VERTEX COUNT OF A CURVILINEAR MASK CONTOUR

RESULT

A closed mask contour with curvature κ(s), where s is arc length, is replaced by a polygon whose vertices lie on the contour. No point of the contour may lie farther than ε from the chord that replaces its arc. The smallest sufficient number of vertices, N_min(ε), obeys

√ε · N_min(ε) → ∫ √(|κ|/8) ds   as ε → 0.   (1)

When the integral is positive, the leading count for small ε is therefore

N ≃ ∫ √(|κ|/(8ε)) ds,   (2)

where ≃ means that the ratio of N_min to the right side tends to 1. For a circle of radius R,

N ≃ π √(R/(2ε)),   (3)

and for 0 < ε ≤ R/2 the count is given without approximation by

N_min = ⌈ π / (2 arcsin √(ε/(2R))) ⌉,   (4)

where ⌈x⌉ is the smallest integer not below x.

PREMISES AND CONVENTIONS

P1. The contour is a closed plane curve r(s) of length L, made of finitely many pieces. On each piece, ends included, r is twice continuously differentiable. Corners and jumps of curvature may occur where pieces meet.

P2. On each piece T = r′ is the unit tangent and n_T is T turned by +90°. The signed curvature κ is defined by T′ = κ n_T. It equals the rate at which the tangent angle changes with s. K denotes the maximum of |κ| over all pieces.

P3. The polygon has N ≥ 3 vertices on the contour, joined in the order in which they occur along it. A closed polygon has as many chords as vertices, so N counts both. Vertex coordinates are not rounded to a grid.

P4. The deviation of an arc is the largest distance from its points to the chord, taken as a segment, between its two end vertices. A polygon is admissible if every deviation is at most ε.

P5. Contour and tolerance are measured in the same coordinates.

PROOF OF THE GENERAL RESULT

The proof cuts the contour into short cells, bounds the deviation of an arc inside a cell from both sides, and turns these bounds into an upper and a lower bound on N_min.

Step 1. Cells.

Divide every piece of the contour into cells of equal length. Let cell j have length λ_j, let M be the total number of cells, and let k_j and K_j be the minimum and maximum of |κ| in cell j. Put δ = K · max λ_j, and make the cells so short that δ < π/2 and M ≥ 3. The tangent angle then varies by at most δ within a cell.

Step 2. The height of an arc above its chord.

Take an arc a ≤ s ≤ b inside one cell, of length ℓ = b − a. Its chord vector is the integral of T(s) from a to b. All these tangents lie in a cone of opening at most δ < π/2, and such a cone contains the sum of any of its vectors. The chord direction e therefore lies in the cone too, and the angle α(s) between T(s) and e satisfies |α| ≤ δ. Two facts follow.

First, the projection of r(s) on e has the derivative cos α ≥ cos δ > 0. It increases from one end of the chord to the other, so the perpendicular from each point of the arc meets the chord itself and not its extension. The distance to the chord is then the distance to its line.

Second, let n be e turned by +90°, and let h(s) = n · (r(s) − r(a)) be the signed height above the chord. It vanishes at both ends, and

h″ = κ n · n_T = κ cos α.   (5)

Compare h with the parabola

q(s) = (c/2)(s − a)(b − s),   q″ = −c,   q(a) = q(b) = 0,

whose largest value, at the middle of the arc, is cℓ²/8.

Upper bound. Set c = K_j. By (5), |h″| ≤ K_j, so both q + h and q − h have a second derivative that is nowhere positive. They are concave and vanish at the ends, hence they are nowhere negative in between. Thus |h| ≤ q and

deviation ≤ K_j ℓ²/8.   (6)

Lower bound. Suppose k_j > 0. By continuity κ has one sign in the cell. Choose the sign of n so that h″ < 0. Then h″ ≤ −k_j cos δ. Set c = k_j cos δ. Now h − q is concave with zero end values, so h ≥ q. At the middle of the arc this gives

deviation ≥ k_j cos δ · ℓ²/8.   (7)

Step 3. Upper bound on N_min.

Place a vertex at every cell boundary and divide cell j into n_j arcs of equal length, where n_j is the larger of 1 and ⌈λ_j √(K_j/(8ε))⌉. If K_j > 0, each arc has length λ_j/n_j ≤ √(8ε/K_j), and by (6) its deviation is at most ε. If K_j = 0 the cell is straight and its deviation is zero. The polygon is admissible. Since n_j ≤ λ_j √(K_j/(8ε)) + 1,

N_min ≤ Σ_j λ_j √(K_j/(8ε)) + M.   (8)

Step 4. Pieces cut off by cell boundaries.

For the lower bound, take any admissible polygon. Some of its arcs may cross a cell boundary, so that only a part of such an arc lies in a given cell. Let this part have length ℓ, in a cell with k_j > 0. All its points lie within ε of one chord, hence inside a strip of width 2ε.

Let A and B be the ends of the part and C its middle point in arc length. The directions of AC and CB both lie in the tangent cone of the cell, so they differ by at most δ < π/2. The interior angle of triangle ABC at C thus exceeds π/2, and AB is the longest side. By the argument that led to (7), the altitude from C to AB is at least k_j cos δ · ℓ²/8.

This altitude cannot exceed the strip width. To see this, let w ≤ 2ε be the extent of the triangle across the strip. Through the vertex of intermediate position across the strip, draw the line parallel to the strip. It cuts the triangle in a segment of length g, and the area of the triangle is gw/2. A segment inside a triangle is no longer than the longest side, so g ≤ AB and

w = 2 · area/g ≥ 2 · area/AB = altitude from C.

Therefore k_j cos δ · ℓ²/8 ≤ 2ε, or

ℓ ≤ √2 · ℓ_j,   with ℓ_j = √(8ε/(k_j cos δ)).   (9)

Step 5. Lower bound on N_min.

Let n_j now be the number of vertices of the admissible polygon in cell j, each boundary point being assigned to one cell. Suppose again k_j > 0.

If n_j ≥ 1, the vertices divide the cell into n_j − 1 complete arcs and at most two end parts. By (7) with deviation ≤ ε, a complete arc has length at most ℓ_j. By (9), an end part has length at most √2 ℓ_j. Adding the lengths,

λ_j ≤ (n_j − 1 + 2√2) ℓ_j,   so   n_j ≥ λ_j/ℓ_j − 2,

because 2√2 − 1 < 2.

If n_j = 0, the whole cell is one part of an arc, and (9) gives λ_j/ℓ_j ≤ √2 < 2. The same inequality n_j ≥ λ_j/ℓ_j − 2 holds.

For k_j = 0 the statement n_j ≥ −2 is trivial. Summing over all cells, and noting that the polygon was any admissible one,

N_min ≥ √(cos δ) · Σ_j λ_j √(k_j/(8ε)) − 2M.   (10)

Step 6. The limit.

Multiply (8) and (10) by √ε. With the cells held fixed, let ε → 0. The terms √ε · M and 2√ε · M vanish, so every limiting value of √ε · N_min lies between

√(cos δ) · Σ_j λ_j √(k_j/8)   and   Σ_j λ_j √(K_j/8).

Now refine the cells. The function √(|κ|/8) is continuous on each of the finitely many pieces, so these lower and upper sums both converge to its integral over the contour. At the same time δ → 0 and cos δ → 1. Both bounds converge to the same number, which proves (1). Division by √ε gives (2) when that number is positive. ∎

PROOF FOR THE CIRCLE

On a circle |κ| = 1/R and the length is 2πR. Equation (2) becomes

N ≃ 2πR · √(1/(8εR)) = 2π √(R/(8ε)) = π √(R/(2ε)),

which is (3).

The rounded-up count (4) follows directly from the geometry. Let two neighbouring vertices be separated by the central angle φ. The chord lies at the signed distance R cos(φ/2) from the centre, measured towards the middle of the arc. That middle point is at distance R from the centre, and the perpendicular from it meets the midpoint of the chord. Its distance to the chord is

R (1 − cos(φ/2)) = 2R sin²(φ/4).   (11)

For φ ≤ π no other point of the arc is farther away, so (11) is the deviation. For φ > π, (11) exceeds R, and the arc is inadmissible for ε ≤ R/2. Admissibility thus requires

φ ≤ φ_max = 4 arcsin √(ε/(2R)).

The N central angles add up to 2π, so N φ_max ≥ 2π is necessary. Equal angles 2π/N show that it is also sufficient. The smallest such integer is ⌈2π/φ_max⌉, which is (4). At ε = R/2 the arcsine equals π/6 and N_min = 3. A smaller ε gives at least as many vertices, so the requirement N ≥ 3 is met throughout the stated range.

The two forms can be compared through u = √(ε/(2R)). The unrounded count in (4) is π/(2 arcsin u), while (3) is π/(2u). Since arcsin u > u for 0 < u ≤ 1/2, the value (3) is larger than the unrounded count. Rounding (3) up therefore gives a sufficient number of vertices for every ε ≤ R/2. The expansion u/arcsin u = 1 − u²/6 + … gives

π/(2 arcsin u) = π √(R/(2ε)) · (1 − ε/(12R) + …).   (12)

The smallest tolerance that N equally spaced vertices on a circle can meet, (11) with φ = 2π/N, is compared with the tolerance at which the leading count (3) equals N, both divided by R and plotted for N from 3 to 12. The exact points lie below the leading curve, most clearly at N = 3, where ε/R is 0.500 against 0.548, and close in on it as N grows.

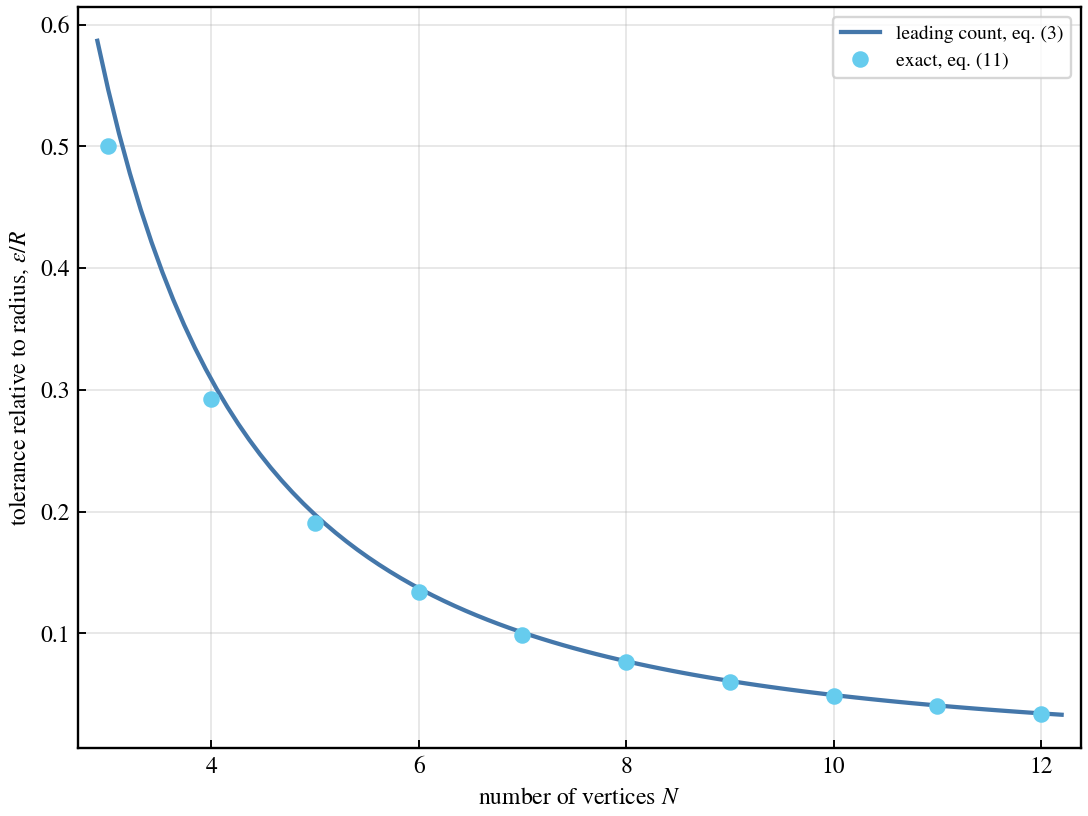

CONSEQUENCES

Spacing. In the construction of Step 3, the ratio of the vertex spacing in a cell with K_j > 0 to √(8ε/K_j) tends to 1 as ε → 0. Where the curvature is four times as large, the leading spacing is half as long.

Tolerance. The right side of (2) varies as ε^(−1/2). Reducing the tolerance to a quarter doubles the leading count.

Change of scale. Magnify contour and tolerance by the same factor m. Then κ becomes κ/m, ds becomes m ds and ε becomes mε. The integrand in (2) acquires the factor √(1/m²) = 1/m, which cancels the factor m of ds. The leading count is the same in both coordinate systems.

Straight sections. They contribute nothing to the integral. A racetrack contour made of two semicircles of radius R and two straight sides has the leading count (3) of a full circle of radius R.

Convex contours. By the Cauchy–Schwarz inequality,

(∫ √|κ| ds)² ≤ L ∫ |κ| ds.

For a convex closed contour without corners, the tangent turns once in total, so ∫ |κ| ds = 2π. The leading count then satisfies

∫ √(|κ|/(8ε)) ds ≤ √(πL/(4ε)),   (13)

with equality when |κ| is constant, which is the circle. Among such contours of equal perimeter, the circle has the largest leading count.

NUMERICAL ILLUSTRATION

Consider the circular outer edge of a ring waveguide on a photonic mask. Its radius is R = 20 µm and the tolerance is ε = 1 nm, both in mask coordinates.

The leading count (3) is

π √(R/(2ε)) = 314.159.

The unrounded count in (4) is

π/(2 arcsin √(ε/(2R))) = 314.158.

Rounding up gives N_min = 315 vertices. Placed at equal angles, they are separated by an arc length of 2πR/N_min = 398.9 nm.

Equation (11) with φ = 2π/N confirms the count. With 315 vertices the deviation is 0.9947 nm, which is within the tolerance. With 314 equally spaced vertices it is 1.001 nm, which exceeds the tolerance. The edge therefore needs 315 vertices.